# HCl pre-etch rate with surface equilibrium and reactant depletion

Hydrogen chloride removes silicon through

$$
\mathrm{Si(s)+2\,HCl(g)\rightleftharpoons SiCl_2(g)+H_2(g)} .
$$

Each silicon atom removed consumes two HCl molecules. These molecules must cross the gas film above the wafer, so etching lowers the HCl pressure at the surface. The etch rate follows from combining this depletion with chemical equilibrium at the silicon surface:

$$
R=\frac{h_g x}{n_{\mathrm{Si}}k_BT},\qquad
x=\frac{4p_0+b-\sqrt{b^2+8p_0b}}{8},\qquad
b=\frac{p_{\mathrm{H_2}}}{K}.
$$

Here $R$ is the speed at which the surface recedes, $p_0$ is the HCl partial pressure outside the film, $x$ is the SiCl$_2$ partial pressure at the surface, $p_{\mathrm{H_2}}$ is the hydrogen partial pressure outside the film, $K$ is the equilibrium constant, $h_g$ is the gas transfer coefficient and $n_{\mathrm{Si}}$ is the number of silicon atoms per volume.

## Premises and conventions

The derivation uses the following premises.

1. The gas is ideal. The film and the silicon surface share one temperature $T$, and the total pressure is uniform.
2. The reaction above is the sole reaction, and it takes place at the surface. No species reacts within the film.
3. The surface reaction is fast enough to hold the gas touching the silicon at chemical equilibrium. The silicon is pure, so its activity is 1.
4. Transport is steady and one-dimensional. HCl and SiCl$_2$ have the same transfer coefficient $h_g$.
5. Outside the film the HCl pressure is held at $p_0>0$ and the SiCl$_2$ pressure is zero.
6. The hydrogen pressure at the surface is set equal to its value $p_{\mathrm{H_2}}>0$ outside the film. The error from this step is bounded below.

Fluxes count molecules per area and time. The symbol $J$ denotes the flux of silicon atoms leaving the solid and is positive for etching.

## Step 1: transport through the gas film

Let $z$ run from the wafer at $z=0$ to the outer edge of the film at $z=\delta$. For a species $i$ with diffusion coefficient $D$, the flux in the positive $z$ direction is

$$
N_i=y_iN_{\mathrm{tot}}-D\frac{dc_i}{dz},
$$

where $y_i$ is the mole fraction, $c_i=p_i/(k_BT)$ is the number concentration and $N_{\mathrm{tot}}$ is the sum of all molecular fluxes. The total concentration is uniform because both total pressure and temperature are uniform.

The stoichiometry fixes the fluxes at the surface:

$$
N_{\mathrm{HCl}}=-2J,\qquad N_{\mathrm{SiCl_2}}=J,\qquad N_{\mathrm{H_2}}=J.
$$

An inert carrier, if present, has zero flux because the surface neither consumes nor produces it. The sum is therefore

$$
N_{\mathrm{tot}}=-2J+J+J=0 .
$$

Two gas molecules arrive for every two that leave, and the bulk-flow term vanishes. In the steady state, without reactions in the film, each $N_i$ is independent of $z$. The concentration profile is then linear, and

$$
N_i=\frac{D}{\delta}\,\frac{p_i(0)-p_i(\delta)}{k_BT}
=h_g\frac{p_i(0)-p_i(\delta)}{k_BT},
\qquad h_g=\frac{D}{\delta}.
$$

The coefficient $h_g$ has the dimension of a velocity.

For SiCl$_2$ the surface pressure is $x$ and the outer pressure is zero. Hence

$$
J=\frac{h_gx}{k_BT}.
$$

Let $p_s$ be the HCl pressure at the surface. The HCl flux towards the wafer is $2J$, so

$$
2J=\frac{h_g(p_0-p_s)}{k_BT}.
$$

Substituting the first flux into the second cancels the common factor $h_g/(k_BT)$:

$$
p_s=p_0-2x .
$$

This is the depletion relation. The requirement $p_s\ge0$ limits $x$ to the interval $0\le x\le p_0/2$.

## Step 2: equilibrium at the silicon surface

At equilibrium the chemical potentials obey

$$
\mu_{\mathrm{Si}}+2\mu_{\mathrm{HCl}}
=\mu_{\mathrm{SiCl_2}}+\mu_{\mathrm{H_2}} .
$$

For an ideal gas, $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure. Pure silicon has $\mu_{\mathrm{Si}}=\mu_{\mathrm{Si}}^\circ$. Collecting the logarithms gives

$$
\frac{p_{\mathrm{SiCl_2}}\,p_{\mathrm{H_2}}}{p_{\mathrm{HCl}}^2}
=K=\exp\left(-\frac{\Delta G^\circ}{k_BT}\right),
$$

with

$$
\Delta G^\circ=\mu_{\mathrm{SiCl_2}}^\circ+\mu_{\mathrm{H_2}}^\circ
-\mu_{\mathrm{Si}}^\circ-2\mu_{\mathrm{HCl}}^\circ .
$$

There are two gas molecules on each side of the reaction, so $p^\circ$ cancels and $K$ is dimensionless. Consequently $b=p_{\mathrm{H_2}}/K$ is a pressure.

Inserting the surface pressures $x$, $p_{\mathrm{H_2}}$ and $p_s=p_0-2x$ gives

$$
bx=(p_0-2x)^2 .
$$

This single equation contains both equilibrium and reactant depletion.

## Step 3: selecting the physical root

Expanding the square and collecting terms yields

$$
4x^2-(4p_0+b)x+p_0^2=0 .
$$

The discriminant is

$$
(4p_0+b)^2-16p_0^2=b^2+8p_0b ,
$$

and the two roots are

$$
x_\pm=\frac{4p_0+b\pm\sqrt{b^2+8p_0b}}{8}.
$$

To choose between them, consider

$$
g(x)=bx-(p_0-2x)^2,\qquad
g'(x)=b+4(p_0-2x).
$$

On $0\le x\le p_0/2$ the derivative is positive. At the ends, $g(0)=-p_0^2<0$ and $g(p_0/2)=bp_0/2>0$. There is thus exactly one root in the physical interval. The product of the two roots is $p_0^2/4$, so the root below $p_0/2$ is the smaller one, $x_-$. Therefore

$$
x=\frac{4p_0+b-\sqrt{b^2+8p_0b}}{8}.
$$

Multiplying numerator and denominator by $4p_0+b+\sqrt{b^2+8p_0b}$ gives an equivalent form:

$$
x=\frac{2p_0^2}{4p_0+b+\sqrt{b^2+8p_0b}} .
$$

This form contains no difference of nearly equal terms when $p_0\ll b$, which makes it suitable for numerical work.

## Step 4: from atomic flux to etch rate

During a time $dt$ the surface recedes by $R\,dt$. The silicon removed per area is $n_{\mathrm{Si}}R\,dt$, and it must equal $J\,dt$. Thus

$$
R=\frac{J}{n_{\mathrm{Si}}}
=\frac{h_gx}{n_{\mathrm{Si}}k_BT}.
$$

With the expression for $x$, the etch rate is

$$
\boxed{
R=\frac{h_g}{8n_{\mathrm{Si}}k_BT}
\left[4p_0+b-\sqrt{b^2+8p_0b}\right]
}
$$

The pressure $x$ contains no $h_g$, because the equal transfer coefficients cancelled in the depletion relation. At fixed $p_0$, $b$, $T$ and $n_{\mathrm{Si}}$, the rate is proportional to $h_g$ throughout the pressure range.

## Weak etching and depleted etching

The two limits are taken at fixed $b$, $T$ and $h_g$.

**Weak etching, $p_0\ll b$.** The denominator of the second form of $x$ tends to $2b$. Hence

$$
x\to\frac{p_0^2}{b}=\frac{Kp_0^2}{p_{\mathrm{H_2}}},
\qquad
R\to\frac{h_gKp_0^2}{n_{\mathrm{Si}}k_BTp_{\mathrm{H_2}}}.
$$

The surface HCl pressure approaches $p_0$, and equilibrium turns its square into the SiCl$_2$ pressure. The quadratic dependence on $p_0$ thus appears together with proportionality to $h_g$: the product must still leave through the film.

**Depleted etching, $p_0\gg b$.** The denominator tends to $4p_0$, so

$$
x\to\frac{p_0}{2},
\qquad
R\to\frac{h_gp_0}{2n_{\mathrm{Si}}k_BT}.
$$

The ratio $p_s/p_0$ tends to zero, and the rate is set by the supply of HCl. The factor $1/2$ comes from the two HCl molecules consumed per silicon atom.

For finite positive $p_0$ and $b$, the denominator exceeds both $2b$ and $4p_0$. Each limiting expression is therefore an upper bound on the rate.

The plot below shows $x/b$, which is proportional to the rate at fixed $b$, $T$ and $h_g$, against $p_0/b$ together with both limits. The limiting lines cross at $p_0=b/2$, where the full result lies below them by a factor of 2.6. Away from the crossing it bends gradually from the quadratic line to the linear one.

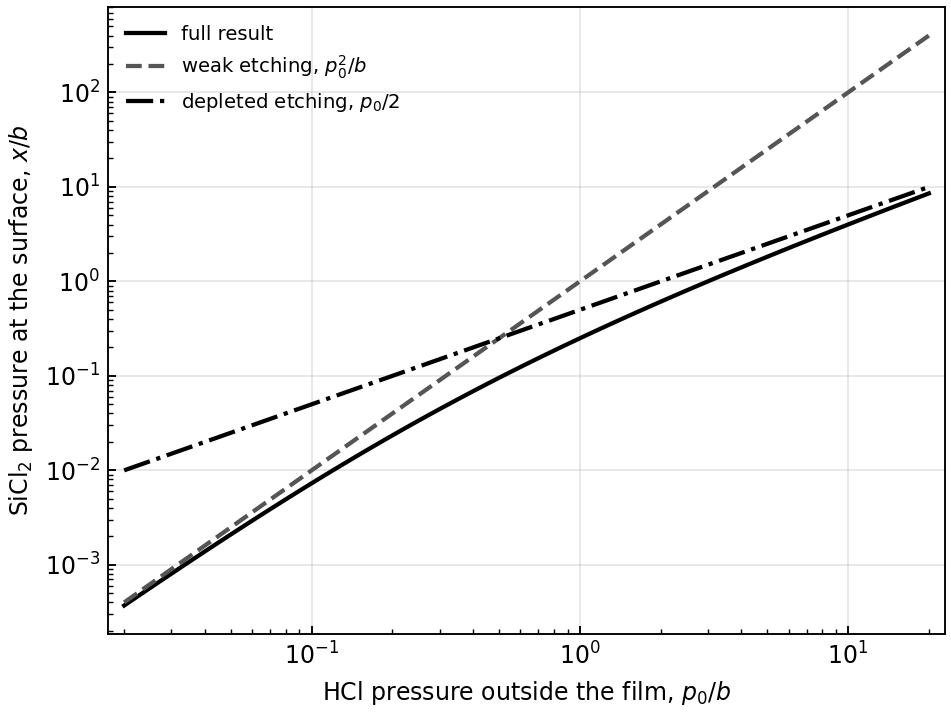

## The depletion fraction and the local reaction order

Define the depletion fraction

$$
f=\frac{2x}{p_0}=1-\frac{p_s}{p_0},\qquad 0<f<1 .
$$

It is the fraction by which the HCl pressure falls across the film. It also equals the ratio of the actual rate to the depleted limit. Dividing $bx=(p_0-2x)^2$ by $p_0^2$ gives

$$
\frac{p_0}{b}=\frac{f}{2(1-f)^2}.
$$

For $f=1/2$ the right-hand side equals 1. The pressure $p_0=b$ therefore marks the point where half of the HCl pressure is lost across the film.

The local order in HCl tells how strongly the rate responds to a small change in $p_0$. Taking logarithms of the equilibrium equation gives

$$
\ln b+\ln x=2\ln(p_0-2x).
$$

At fixed $b$, differentiation gives

$$
d\ln x=\frac{2p_0\,d\ln p_0-4x\,d\ln x}{p_0-2x},
$$

and solving for the derivative yields

$$
m=\left(\frac{\partial\ln R}{\partial\ln p_0}\right)_{b,T,h_g}
=\frac{2p_0}{p_0+2x}
=\frac{2}{1+f}.
$$

The order falls continuously from 2 in weak etching to 1 in depleted etching. At $p_0=b$ it is $4/3$.

The same differentiation at fixed $p_0$ gives the response to $b$:

$$
\left(\frac{\partial\ln R}{\partial\ln b}\right)_{p_0,T,h_g}
=-\frac{p_0-2x}{p_0+2x}
=-\frac{1-f}{1+f}.
$$

Since $b=p_{\mathrm{H_2}}/K$, a higher hydrogen pressure lowers the rate and a larger $K$ raises it. Both responses vanish as $f\to1$.

## Setting the HCl pressure for a required rate

The result can be inverted without solving a quadratic. A required rate $R$ fixes

$$
x=\frac{n_{\mathrm{Si}}k_BTR}{h_g}.
$$

Because $p_0-2x$ is positive, the square root of the equilibrium equation is $p_0-2x=\sqrt{bx}$, and so

$$
p_0=2x+\sqrt{bx}.
$$

The first term is the pressure drop that drives HCl through the film. The second is the HCl pressure that must remain at the surface to sustain the SiCl$_2$ pressure $x$.

## Bound on the effect of product hydrogen

Premise 6 leaves out the hydrogen released by the reaction. With a uniform total pressure, the pressure changes across the film must add to zero. HCl changes by $-2x'$ and SiCl$_2$ by $+x'$, while an inert carrier with zero flux does not change. Hydrogen must therefore change by $+x'$. The prime marks the solution that includes this change:

$$
x'(p_{\mathrm{H_2}}+x')=K(p_0-2x')^2 .
$$

This has the form of the earlier equation with $b$ replaced by

$$
b'=b\left(1+\frac{x'}{p_{\mathrm{H_2}}}\right)>b .
$$

The rate falls as $b$ rises, so $x'<x$. The magnitude of $\partial\ln x/\partial\ln b$ is less than 1, and integration from $b$ to $b'$ gives

$$
\ln\frac{x}{x'}<\ln\frac{b'}{b}.
$$

Using $x'<p_0/2$, the relative excess of the simpler result satisfies

$$
0<\frac{x-x'}{x'}<\frac{x'}{p_{\mathrm{H_2}}}<\frac{p_0}{2p_{\mathrm{H_2}}}.
$$

A small ratio $p_0/p_{\mathrm{H_2}}$ is therefore sufficient for premise 6. Depleted etching also requires $p_0/b=Kp_0/p_{\mathrm{H_2}}\gg1$. The two conditions can hold together when $K\gg1$.

## Numerical illustration: a brief etch before thick epitaxy

Consider a silicon wafer at 1050 °C, or 1323.15 K with the Celsius zero at 273.15 K, under a total pressure of 100 kPa. The gas outside the film contains 1 % HCl by mole fraction, and the rest is hydrogen. The etch lasts 30 s.

The model uses an assumed equilibrium constant $K=$ 2, an assumed transfer coefficient $h_g=$ 5 cm/s and an assumed silicon density $n_{\mathrm{Si}}=$ 5 × 10²² cm$^{-3}$. The rates and depth below are results of this model.

**Pressures.** The HCl pressure is $p_0=$ 1000 Pa and the hydrogen pressure is $p_{\mathrm{H_2}}=$ 99 kPa. Their equilibrium scale is

$$
b=\frac{p_{\mathrm{H_2}}}{K},
$$

which equals 49.5 kPa. Thus $p_0<b$, on the weak-etching side of the crossover.

**Surface composition.** The second form of the root gives $x=$ 18.7 Pa. The remaining HCl pressure at the surface is $p_s=p_0-2x=$ 963 Pa, and the depletion fraction is $f=$ 0.0374.

**Etch rate and depth.** The rate is

$$
R=\frac{h_gx}{n_{\mathrm{Si}}k_BT},
$$

with the value 1.02 nm/s. All quantities in this expression are constant during the etch, so the depth removed is $Rt=$ 30.7 nm.

**Comparison with the limits.** The weak-etching formula gives 1.11 nm/s, and the depleted formula gives 27.4 nm/s. Both lie above the full result, as the bounds require. The local order in HCl is $m=$ 1.93.

**Effect of the assumed equilibrium constant.** A small relative change in $K$ changes the rate by 0.928 times that relative change, with the other inputs fixed.

**Effect of product hydrogen.** Solving the equation for $x'$ shows that the simpler result exceeds the one with product hydrogen by 0.018 %. The derived upper bound is 0.51 %. For these inputs, the model removes 30.7 nm of silicon before epitaxy begins.